Appendix: Double degeneracy of bands in PT-symmetric antiferromagnets

1. Premises and conventions

An electron moves in a crystal layer, periodic in the xy plane. Its one-particle Hamiltonian is

H = p²/(2m₀) + V(r) + B(r)·σ + [ħ/(4m₀²c²)] σ·(∇V × p),   (1)

where m₀ is the electron mass, V is the real crystal potential, B is the real exchange field expressed as an energy, and σ is the vector of Pauli matrices of the spin S = ħσ/2. V and B have the periodicity of the lattice. With the origin at an inversion centre of V, the premise about the magnetic order is

V(−r) = V(r),   B(−r) = −B(r).   (2)

Inversion P takes r to −r and leaves spin unchanged. Time reversal is T = −iσ_y C, where C is complex conjugation in the position basis and in the basis of σ_z. Their product is written Θ = PT. It is antiunitary:

⟨Θα|Θβ⟩ = ⟨β|α⟩,   Θi = −iΘ.   (3)

P reverses r and p, while T reverses p and σ. Hence

Θ r Θ⁻¹ = −r,   Θ p Θ⁻¹ = p,   Θ σ Θ⁻¹ = −σ.   (4)

2. Θ is a symmetry that keeps k and squares to −1

The first two terms of (1) are unchanged by Θ, because p is kept and V is even. In the third term B and σ both change sign. In the fourth, ∇V is odd because V is even, so ∇V and σ both change sign while p does not. Therefore ΘHΘ⁻¹ = H.

For a Bloch state ψ = e^{ik·r}u, the periodic part u is an eigenstate of

H(k) = e^{−ik·r} H e^{ik·r}.   (5)

Under Θ the factor i and the position r both change sign, so Θe^{ik·r}Θ⁻¹ = e^{ik·r}. It follows that

Θ H(k) Θ⁻¹ = H(k) for every k.   (6)

The matrix −iσ_y is real, so T² = (−iσ_y)² = −1. P acts on position alone, commutes with T and satisfies P² = 1. Thus

Θ² = P²T² = −1.   (7)

3. Degeneracy and opposite spin

Let H(k)u = Eu with real E. By (6), Θu is an eigenstate of the same H(k) with the same E. To see that it is a different state, put α = u and β = Θu in (3):

⟨Θu|Θ²u⟩ = ⟨Θu|u⟩.

By (7) the left side is −⟨Θu|u⟩. Hence ⟨Θu|u⟩ = 0, and the level is at least twofold.

If the level contains a further state w orthogonal to both u and Θu, then Θw is orthogonal to them as well: ⟨Θu|Θw⟩ = ⟨w|u⟩ = 0, and ⟨u|Θw⟩ = ⟨Θ²w|Θu⟩ = −⟨w|Θu⟩ = 0. The states of a level can therefore be collected in pairs, and its multiplicity is even. Every band is thus doubly degenerate at every k, and where such pairs meet the multiplicity is a larger even number.

For the spin, (4) gives SΘu = −ΘSu. With (3) and the hermiticity of S,

⟨Θu|S|Θu⟩ = −⟨Θu|ΘSu⟩ = −⟨Su|u⟩ = −⟨u|S|u⟩.   (8)

Each state of the pair therefore has an orthogonal partner with the opposite spin expectation value, and the trace of S over the pair is zero in any basis.

4. The Berry curvature of a pair

Let a pair be separated from all other levels near k, and let u₁, u₂ be a smooth orthonormal basis of it. Write ∂x, ∂y for derivatives with respect to k_x, k_y. The convention for the summed curvature is

Ω = i Σ_n [⟨∂x u_n|∂y u_n⟩ − ⟨∂y u_n|∂x u_n⟩].   (9)

It can be expressed by the projector Π = Σ_n |u_n⟩⟨u_n|. Since ⟨∂y u_m|u_n⟩ = −⟨u_m|∂y u_n⟩ by orthonormality,

(∂yΠ)|u_n⟩ = |∂y u_n⟩ − Σ_m |u_m⟩⟨u_m|∂y u_n⟩ = (1 − Π)|∂y u_n⟩.

With the adjoint relation for ∂x this yields

Tr(Π ∂xΠ ∂yΠ) = Σ_n ⟨∂x u_n|(1 − Π)|∂y u_n⟩.

The part containing Π is Σ_{nm} ⟨∂x u_n|u_m⟩⟨u_m|∂y u_n⟩. Applying orthonormality to both factors turns it into Σ_{nm} ⟨∂y u_m|u_n⟩⟨u_n|∂x u_m⟩, which is the same expression with x and y exchanged. It cancels in the antisymmetric combination, so

Ω = i F,   F = Tr(Π[∂xΠ, ∂yΠ]).   (10)

F is imaginary: Π and its derivatives are hermitian, the commutator of two hermitian operators is antihermitian, and therefore F* = −F.

F is also real. By section 3, Θ maps the pair into itself, so ΘΠΘ⁻¹ = Π. Because Θ does not depend on k, the derivatives of Π commute with Θ too. For any operator X with a trace and any orthonormal basis e_n, the states Θe_n again form an orthonormal basis, and

Tr(ΘXΘ⁻¹) = Σ_n ⟨Θe_n|ΘXe_n⟩ = Σ_n ⟨Xe_n|e_n⟩ = (Tr X)*.

With X = Π[∂xΠ, ∂yΠ], which commutes with Θ, this reads F = F*. A number both real and imaginary is zero:

Ω(k) = 0 for the sum over the pair.   (11)

5. Why E(k) and E(−k) are not tied together

If P alone were a symmetry, PH(k)P⁻¹ = H(−k) would make the spectra at k and −k equal. T alone would do the same. A nonzero B obeying (2) breaks both: P turns B(r)·σ into −B(r)·σ, and so does T. The surviving product relates H(k) to itself by (6) and makes no statement about H(−k). The following model shows that the two spectra can indeed differ.

6. Model of the Néel state

Monolayer MnPS₃ in the Néel state is represented by a model system: a planar honeycomb net of Mn sites with one orbital per site, two spin states, and moments normal to the layer that are opposite on sublattices A and B. The lattice constant is a. The vectors from an A site to its three B neighbours are

δ₁ = a(0, 1/√3),   δ₂ = a(1/2, −1/(2√3)),   δ₃ = a(−1/2, −1/(2√3)).

The A sites lie at δ₁ + R and the B sites at −δ₁ + R, with R a lattice vector, so inversion about the origin exchanges the sublattices.

Let Pauli matrices τ act on (A, B) and matrices s on spin. In Bloch sums with phases e^{ik·r} taken at the site positions, Θ sends (A, ↑) to (B, ↓) and (A, ↓) to −(B, ↑), and likewise with A and B exchanged. Hence Θ = τ_x(−is_y)C, with the same matrix at every k. It keeps τ_x and τ_y and reverses τ_z and each s_j. Of the sixteen products of these matrices, six are invariant, and the general PT-symmetric Hamiltonian of the model is

H(k) = d₀ + d₁τ_x + d₂τ_y + τ_z(d₃s_x + d₄s_y + d₅s_z)   (12)

with real functions d_j(k). The last five matrices anticommute with each other and square to 1, so

(H − d₀)² = d₁² + d₂² + d₃² + d₄² + d₅².

As H − d₀ has zero trace, the levels are d₀ ± (d₁² + … + d₅²)^{1/2}, each of them twofold if the root is nonzero. This holds whether or not s_z is conserved.

The model is now restricted to three terms:

(a) hopping t between neighbours, which gives the A–B element t f(k) with f = Σ_j e^{ik·δ_j};

(b) the exchange energy Δ τ_z s_z;

(c) spin–orbit hopping between next neighbours, along b₁ = a(1, 0), b₂ = a(−1/2, √3/2), b₃ = a(−1/2, −√3/2). For spin s = ±1 the element ⟨r|H|r + b_j⟩ is −iλs on A and +iλs on B.

On A, each b_j and its reverse contribute λs(−ie^{ik·b_j} + ie^{−ik·b_j}) = 2λs sin(k·b_j). On B the sign is opposite. Spin s therefore has the Hamiltonian

H_s(k) = t Re f τ_x − t Im f τ_y + s M(k) τ_z,   (13)

M(k) = Δ + λg(k),   g(k) = 2 Σ_j sin(k·b_j).

This is (12) with d₁ = t Re f, d₂ = −t Im f, d₅ = M and the other coefficients zero. Its levels are

E±(k) = ±[t²|f(k)|² + M(k)²]^{1/2},   (14)

the same for both spins. Since f(−k) = f(k)* and g(−k) = −g(k),

E±(k)² − E±(−k)² = 4Δλ g(k).   (15)

The levels at k and −k thus differ wherever Δ, λ and g(k) are all nonzero.

7. Curvature of each spin in the model

For fixed s, let d = (t Re f, −t Im f, sM) and n = d/|d|. The lower level has Π = (1 − n·τ)/2. Using [a·τ, b·τ] = 2i(a × b)·τ and Tr(τ_iτ_j) = 2δ_ij in (10), its curvature is

Ω_s = ½ n·(∂x n × ∂y n) = d·(∂x d × ∂y d)/(2|d|³).   (16)

The second form holds because the parts of ∂n along d drop out of the triple product. Each term of that product contains the third component, or one of its derivatives, once. It is therefore proportional to s, and Ω↑(k) + Ω↓(k) = 0, in agreement with (11).

At K = (4π/(3a), 0) the three phases in f add to zero and g = −3√3. Expansion to first order in q gives

f(K + q) = (√3a/2)(−q_x + iq_y),   f(−K + q) = (√3a/2)(q_x + iq_y).

Hence M(±K) = Δ ∓ 3√3λ, the levels at ±K are ±|M|, and (16) becomes

Ω_s(±K) = ± s · 3a²t² M(±K)/(8|M(±K)|³).   (17)

8. Numerical illustration

The assumed parameters of the model are a = 6 Å, t = 0.2 eV, Δ = 1.2 eV and λ = 3 meV. They make M positive at both K and −K. Besides these two points, take the general point Q = (2/a, 1/(2a)). Equation (14) gives the following levels, each occupied by one spin-up and one spin-down state:

at K:   ±1.1844 eV
at −K:  ±1.2156 eV
at Q:   ±1.2634 eV
at −Q:  ±1.2705 eV

The upper level at −K lies 6√3λ = 31.2 meV above that at K. Between −Q and Q the corresponding difference is 7.03 meV. The twofold degeneracy is present at all four points, although the energies at k and −k differ.

How does spin–orbit hopping make the spectrum differ between k and −k? The plot shows the twofold upper level E₊ along k_y = 0 for t = 0.2 eV and Δ = 1.2 eV, with λ = 3 meV and with λ = 0. The curve for λ = 0 is symmetric about k = 0, whereas spin–orbit hopping lowers the level on the side of K and raises it on the side of −K.

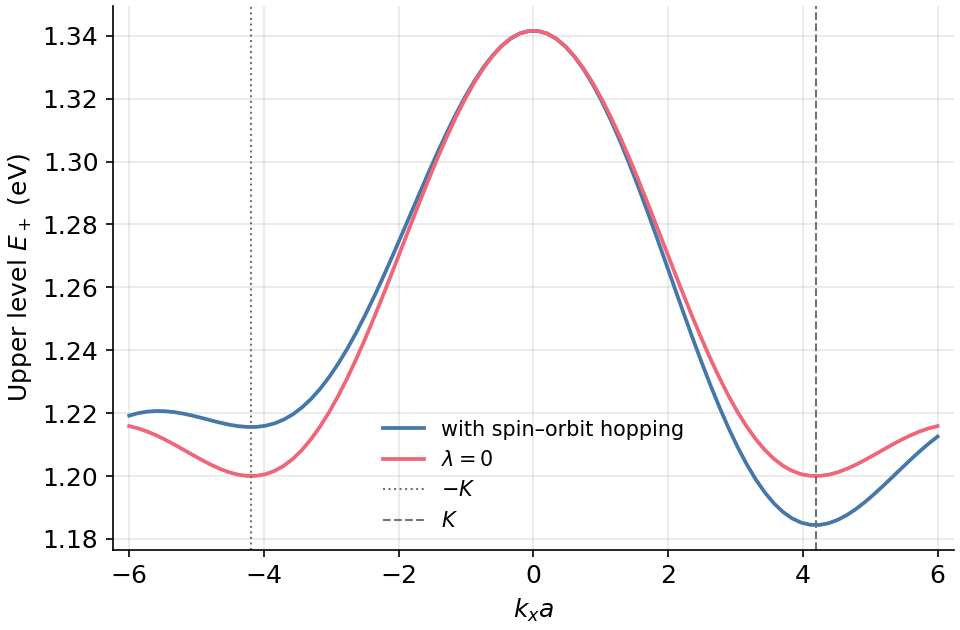

At K the hopping term vanishes and H_s = sMτ_z. The lower spin-up state then lies on B and the lower spin-down state on A, so the two partners have opposite spin and occupy opposite sublattices. From (17), the lower level has these curvatures:

at K:   Ω↑ = 0.385 Å²,   Ω↓ = −0.385 Å²
at −K:  Ω↑ = −0.365 Å²,   Ω↓ = 0.365 Å²

For one spin the magnitudes at K and −K differ because M differs. The sum over the degenerate pair is zero at each point.